# How the mode entanglement of a V–V dimer responds

How does the entanglement of a V–V dimer in monoclinic VO₂ change if I stretch the bond, screen the on-site repulsion, add intersite repulsion, or redefine the subsystems?

## Model

I take an isolated dimer, with one orbital per site and two electrons, in the ground state of

$$H=-t\sum_\sigma(c^\dagger_{1\sigma}c_{2\sigma}+\text{h.c.})+U\sum_i n_{i\uparrow}n_{i\downarrow}.$$

I assume $t$ = 0.5 eV and $U$ = 4 eV; all numbers are this model's. Entanglement means $S=-\operatorname{tr}\rho\log_2\rho$, where $\rho$ is the reduced state of one orbital, charge fluctuations included. I define

$$x=\frac{U}{4t},\qquad u=\frac{x}{\sqrt{1+x^2}},\qquad v=\frac{1}{\sqrt{1+x^2}}.$$

The covalent singlet and the even ionic state span the block $\begin{pmatrix}0&-2t\\-2t&U\end{pmatrix}$. Its lower eigenvalue, $2t(x-\sqrt{1+x^2})$, lies below the triplet (0) and the odd ionic state ($U$), so the ground state is

$$|\Psi\rangle=\left[a(c^\dagger_{1\uparrow}c^\dagger_{1\downarrow}+c^\dagger_{2\uparrow}c^\dagger_{2\downarrow})+b(c^\dagger_{1\uparrow}c^\dagger_{2\downarrow}+c^\dagger_{2\uparrow}c^\dagger_{1\downarrow})\right]|0\rangle,$$

with $a=\sqrt w$, $b=\sqrt{1/2-w}$ and $w=(1-u)/4$.

As subsystems I choose the orbitals $c_1\cos\delta+c_2\sin\delta$ and $c_2\cos\delta-c_1\sin\delta$. Rewritten in them, the four terms leave each orbital empty, spin-up, spin-down or full. This is a Schmidt decomposition, so $\rho$ has eigenvalues

$$(a\pm b\sin2\delta)^2,\qquad b^2\cos^22\delta\ \ \text{(twice)}.$$

Sites ($\delta=0$) give $w,w,\tfrac12-w,\tfrac12-w$. Bonding and antibonding orbitals ($\delta=\pi/4$) give $(1\pm v)/2,0,0$. With $f(z)$ the entropy of the probabilities $(1\pm z)/2$,

$$S_{\rm site}=1+f(u),\qquad S_{\rm ba}=f(v).$$

As $x$ runs from 0 to infinity, $S_{\rm site}$ falls from 2 bits to 1, while $S_{\rm ba}$ rises from 0 to 1. My starting values are 1.30 and 0.850 bits.

## Changing the Hamiltonian

**Reasoning.** Only $x$ matters. Raising it suppresses the site's charge fluctuations but admixes the antibonding pair, so I expect opposite responses. Since $f'(z)=-\operatorname{artanh}z/\ln2$,

$$\frac{dS_{\rm site}}{d\ln x}=-\frac{uv^2\operatorname{artanh}u}{\ln2},\qquad \frac{dS_{\rm ba}}{d\ln x}=\frac{u^2v\operatorname{artanh}v}{\ln2},$$

here −0.373 and 0.248 bits.

- Stretching the bond length $\ell$ at fixed $U$, with an assumed $t\propto\ell^{-5}$, raises $x$: $S_{\rm site}$ falls and $S_{\rm ba}$ rises.
- Screening $U$ lowers $x$ and reverses both signs.
- Adding $U'n_1n_2$, with an assumed $U'$ = 1 eV, raises the singly occupied configurations alone. Up to a constant, this replaces $U$ by $U-U'$ and acts like screening.

**Calculation.** I compare slope times $\Delta\ln x$ with the full entropy differences, in bits.

| Change | $\Delta\ln x$ | $\Delta S_{\rm site}$, predicted | full | $\Delta S_{\rm ba}$, predicted | full |
|---|---|---|---|---|---|
| Stretch by 3% | 0.148 | -0.055 | -0.052 | 0.037 | 0.033 |
| Lower $U$ by 10% | -0.105 | 0.039 | 0.041 | -0.026 | -0.028 |
| Add $U'$ | -0.288 | 0.107 | 0.118 | -0.071 | -0.086 |

Every prediction has the right sign and lies within a fifth of the full value.

## Changing the partition

**Reasoning.** I now keep the state and rotate away from the sites. Reversing $\delta$ merely permutes the eigenvalues, so there is no linear response. The rotation feeds weight to the two small eigenvalues, raising $S$, but also splits them, lowering it. Expanding, with $\ln(b^2/a^2)=2\operatorname{artanh}u$, gives

$$\Delta S=\frac{4(1+u)(\operatorname{artanh}u-1)}{\ln2}\,\delta^2+O(\delta^4).$$

The coefficient is positive for $U/t>4\sinh1$ = 4.70. With $U/t$ = 8.0, I predict a gain of 0.048 bits at $\delta$ = 0.1 rad.

**Calculation.** The four eigenvalues give a gain of 0.054 bits. On the way from sites to bonding and antibonding orbitals, the entanglement of this one state therefore rises before it falls to 0.850 bits.

Rotating the partition all the way from sites ($\delta=0$) to bonding and antibonding orbitals ($\delta=\pi/4$) gives the curves of $S$ shown, computed from the four eigenvalues at $t$ = 0.5 eV for three values of $U$. The two curves with $U/t$ above 4.70 pass through a maximum, while the one with $U/t=2$ falls from the start. Their order at the two ends is reversed: raising $U/t$ lowers $S_{\rm site}$ but raises $S_{\rm ba}$.

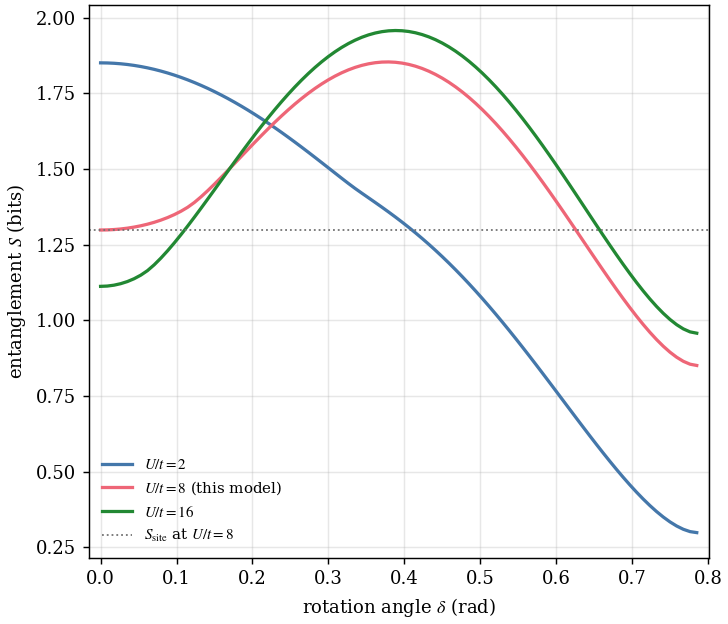

